# Reuss X-ray elastic constants of cubic crystals: limits and scaling

## Premises

A film consists of linearly elastic cubic grains with random orientations. Every grain carries the same stress tensor $\sigma$ (the Reuss premise). Tension is positive and strains are small.

A reflection $hkl$ selects the grains whose plane normal, $\mathbf n=(h,k,l)/\sqrt{h^2+k^2+l^2}$ in cube axes, lies along the scattering vector. The measured relative change of plane spacing, $\varepsilon$, is taken as the volume average of their normal strain along $\mathbf n$. The X-ray elastic constants $S_1$ and $\tfrac12S_2$ are defined by

$$\varepsilon=S_1\operatorname{tr}\sigma+\tfrac12S_2\,\sigma_n,\qquad \sigma_n=\mathbf n\cdot\sigma\,\mathbf n.$$

The compliances follow the Voigt convention, $\varepsilon_{11}=s_{11}\sigma_{11}+s_{12}(\sigma_{22}+\sigma_{33})$ and $\varepsilon_{23}=\tfrac12s_{44}\sigma_{23}$. With the bulk modulus $K=(C_{11}+2C_{12})/3$ and the shear modulus $C'=(C_{11}-C_{12})/2$, inverting the stiffness matrix gives

$$s_{11}+2s_{12}=\frac1{3K},\qquad s_{11}-s_{12}=\frac1{2C'},\qquad s_{44}=\frac1{C_{44}}.\tag{1}$$

The crystal is stable, so $K$, $C'$ and $C_{44}$ are positive.

## Dimensional analysis

> **Predict.** How many dimensionless material parameters are there? Can 400 have different constants from 200?

Both constants are inverse pressures. Three moduli supply one scale, chosen as $1/(2C')$, and two ratios:

$$A=\frac{C_{44}}{C'},\qquad \kappa=\frac{2C'}{3K}.$$

These measure anisotropy and compressibility. The premises contain no length scale, and the indices enter through the direction $\mathbf n$. Hence 400 and 200 share their constants.

## The average over reflecting grains

With $s_0=s_{11}-s_{12}-\tfrac12s_{44}$, Hooke's law gives the normal strain of one grain as

$$\varepsilon_n=s_{12}\operatorname{tr}\sigma+\tfrac12s_{44}\sigma_n+s_0\sum_a n_a^2\sigma_{aa},$$

where $a$ runs over the cube axes.

> **Predict.** The selected grains differ by a rotation about $\mathbf n$. Which parts of the stress survive an average over it?

Random orientation makes the rotation angle uniformly distributed. The averaged stress, seen in cube axes, is therefore axially symmetric about $\mathbf n$ and keeps its trace and $\sigma_n$:

$$\langle\sigma_{aa}\rangle=\sigma_n n_a^2+\tfrac12(\operatorname{tr}\sigma-\sigma_n)(1-n_a^2).$$

Define

$$\Gamma=\frac{h^2k^2+k^2l^2+l^2h^2}{(h^2+k^2+l^2)^2}.$$

Squaring $\sum_a n_a^2=1$ gives $\sum_a n_a^4=1-2\Gamma$, so the sum in $\varepsilon_n$ averages to $\Gamma\operatorname{tr}\sigma+(1-3\Gamma)\sigma_n$. Collecting terms,

$$\boxed{S_1=s_{12}+s_0\Gamma,\qquad \tfrac12S_2=s_{11}-s_{12}-3s_0\Gamma.}\tag{2}$$

Since $\tfrac13\le\sum_a n_a^4\le1$, the variable $x=3\Gamma$ runs from 0 for 200 to 1 for 111. Substituting (1) gives the scaled form

$$\tfrac12S_2=\frac{f}{2C'},\qquad S_1=\frac{\kappa-f}{6C'},\qquad f=1-x+\frac xA.\tag{3}$$

Thus $3S_1+\tfrac12S_2=K^{-1}/3$ for every reflection.

## Small and large anisotropy

> **Predict.** Let $C_{44}$ grow without bound at fixed $C'$. Does $\tfrac12S_2$ tend to zero?

Equation (3) adds two compliances, $(1-x)/(2C')$ and $x/(2C_{44})$. For $0<x<1$ they are equal at the crossover

$$A_c=\frac{x}{1-x}.$$

Factoring out the larger one displays the leading term and its correction in each regime:

$$\tfrac12S_2=\frac{1-x}{2C'}\left(1+\frac{A_c}{A}\right)=\frac{x}{2C_{44}}\left(1+\frac{A}{A_c}\right).$$

For $A\gg A_c$ the constant settles on a plateau set by $C'$, with relative correction $A_c/A$. For $A\ll A_c$ it is set by $C_{44}$, with relative correction $A/A_c$.

The two end reflections have no crossover:

$$\tfrac12S_2(200)=\frac1{2C'},\qquad \tfrac12S_2(111)=\frac1{2C_{44}}.$$

Their ratio is $A$. The 111 constant vanishes as $C_{44}\to\infty$, while those with $x<1$ stay finite.

Near isotropy, put $A=1+\delta$. Then

$$f=1-\frac{x\delta}{1+\delta}=1-x\delta+x\delta^2-\dots$$

The reflections separate at first order in $\delta$. For $x>0$ this geometric series converges when $|\delta|<1$.

## Directions near the two ends

> **Predict.** Turn the plane normal by a small angle $\beta$ (in radians) away from [100] or [111]. Is the change in $f$ linear or quadratic?

Near [100], $\sum_a n_a^4=\cos^4\beta+O(\beta^4)$, so $x=3\beta^2+O(\beta^4)$ and

$$f=1-3\left(1-\frac1A\right)\beta^2+O(\beta^4).$$

Near [111], write $n_a=\cos\beta/\sqrt3+t_a\sin\beta$, with a unit vector $\mathbf t$ obeying $\sum_a t_a=0$. The linear term drops out:

$$\sum_a n_a^4=\tfrac13\cos^4\beta+2\cos^2\beta\sin^2\beta+O(\beta^3).$$

Hence $x=1-2\beta^2+O(\beta^3)$ and

$$f=\frac1A\left[1+2(A-1)\beta^2+O(\beta^3)\right].$$

Both changes are quadratic. At fixed $A$ the two compliances contribute equally at $x_c=A/(1+A)$. For large $A$, the directions dominated by $C_{44}$ therefore shrink to a cone about [111] of half-angle $\beta_c\simeq1/\sqrt{2A}$. For small $A$, those dominated by $C'$ shrink to a cone about [100] with $\beta_c\simeq\sqrt{A/3}$.

## Small and large compressibility

Let the film carry an equal biaxial stress $\sigma_f$ in its plane and none along its normal. For a scattering vector tilted by $\psi$ from the film normal, $\operatorname{tr}\sigma=2\sigma_f$ and $\sigma_n=\sigma_f\sin^2\psi$. Eliminating $S_1$ gives

$$\frac{\varepsilon}{\sigma_f}=\frac{2}{9K}+\tfrac12S_2\left(\sin^2\psi-\frac23\right).\tag{4}$$

> **Predict.** Each reflection gives a straight line against $\sin^2\psi$. Where do the lines meet, and is the strain zero there?

They meet at $\sin^2\psi_*=2/3$, or $\psi_*$ = 54.7°, where the strain is $\tfrac29\sigma_f/K$ rather than zero. Each line has its own strain-free tilt $\psi_0$, given by

$$\sin^2\psi_0=\tfrac23(1-r),\qquad r=\frac{\kappa}{f}.\tag{5}$$

The regime is thus decided by $r$.

**Small $r$.** The slope of $\sin^2\psi$ at $\psi_*$ is $2\sqrt2/3$, so in radians

$$\psi_0=\psi_*-\frac{r}{\sqrt2}+O(r^2).\tag{6}$$

**Crossover, $r=1$.** Here $S_1$ changes sign. As $r$ approaches 1 from below, $\psi_0\simeq\sqrt{2(1-r)/3}$. For $r>1$ no strain-free tilt exists.

**Large $r$.** Equation (4) can be rewritten as

$$\varepsilon=\frac{2\sigma_f}{9K}\left[1+\frac{3\sin^2\psi-2}{2r}\right].$$

The leading term is a uniform dilatation, and the tilt dependence is a correction of order $1/r$.

## Copper: 111 against 200

Model a copper film by the premises above, with the compiled room-temperature bulk values listed by Blaschke: $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa. They give $K$ = 136.9 GPa, $C'$ = 23.55 GPa, $A$ = 3.21 and $\kappa$ = 0.115. Take $\sigma_f$ = 100 MPa.

> **Predict.** Which reflection has the steeper line, and which has its strain-free tilt closer to $\psi_*$?

| Quantity | 200 | 111 |
|---|---|---|
| $f$ | 1 | 0.311 |
| $\tfrac12S_2$ (GPa⁻¹) | 0.0212 | 0.00661 |
| $S_1$ (GPa⁻¹) | −0.00627 | −0.00139 |
| $\varepsilon$ at $\psi=0$ (%) | −0.125 | −0.0278 |
| $r$ | 0.115 | 0.369 |
| $\psi_0$ from (5) | 50.2° | 40.4° |
| $\psi_0$ from (6) | 50.1° | 39.8° |

The answer to both questions is 200. The lines cross at a strain of 0.0162 %. Both reflections have $r<1$, and the first-order form (6) lies within one degree of (5) for each.

The 200 and 111 reflections are compared in the plot of the strain (4) against $\sin^2\psi$, both for the copper film at $\sigma_f$ = 100 MPa. The 200 line is steeper by the factor $A$ = 3.21, and the two meet at $\sin^2\psi_*=2/3$, above zero strain. Each therefore passes through zero before the crossing, the shallow 111 line at $\sin^2\psi_0$ = 0.421 and the steep 200 line at 0.590, closer to the meeting point.

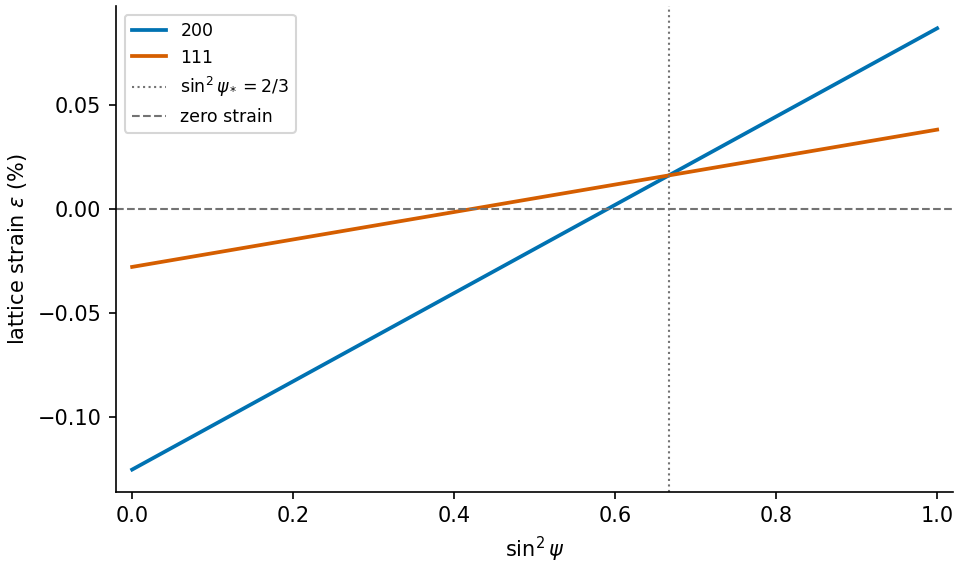

Copper has $\delta$ = 2.21, outside the convergence range of the series about isotropy. Its directional crossover is $x_c$ = 0.763, close to the 220 reflection, for which $x=3/4$ and $A_c=3$.

## Using one constant for both reflections

> **Predict.** A stress is inferred by dividing the slope of (4) by $\tfrac12S_2$ averaged over all directions. Which reflection overestimates it?

On the unit sphere $\langle n_a^4\rangle=\int_0^1u^4\,du=1/5$. Thus $\langle x\rangle=3/5$ and $\langle f\rangle=(2+3/A)/5$. The inferred stress is the true stress multiplied by $Q=f/\langle f\rangle$:

$$Q_{111}=\frac{5/2}{A+3/2},\qquad Q_{200}=A\,Q_{111}.$$

| Regime | $Q_{200}$ | $Q_{111}$ |
|---|---|---|
| $A\ll3/2$ | $\frac{5A}{3}\left(1-\frac{2A}{3}+\dots\right)$ | $\frac53\left(1-\frac{2A}{3}+\dots\right)$ |
| $A=1+\delta$, small $\delta$ | $1+\frac35\delta+\dots$ | $1-\frac25\delta+\dots$ |
| $A\gg3/2$ | $\frac52\left(1-\frac{3}{2A}+\dots\right)$ | $\frac5{2A}\left(1-\frac{3}{2A}+\dots\right)$ |

For $A>1$, the 200 reflection overestimates the magnitude of the stress by a factor below $5/2$, and 111 underestimates it. In the model copper film, the true 100 MPa would be read as 170 MPa from 200 and as 53.0 MPa from 111.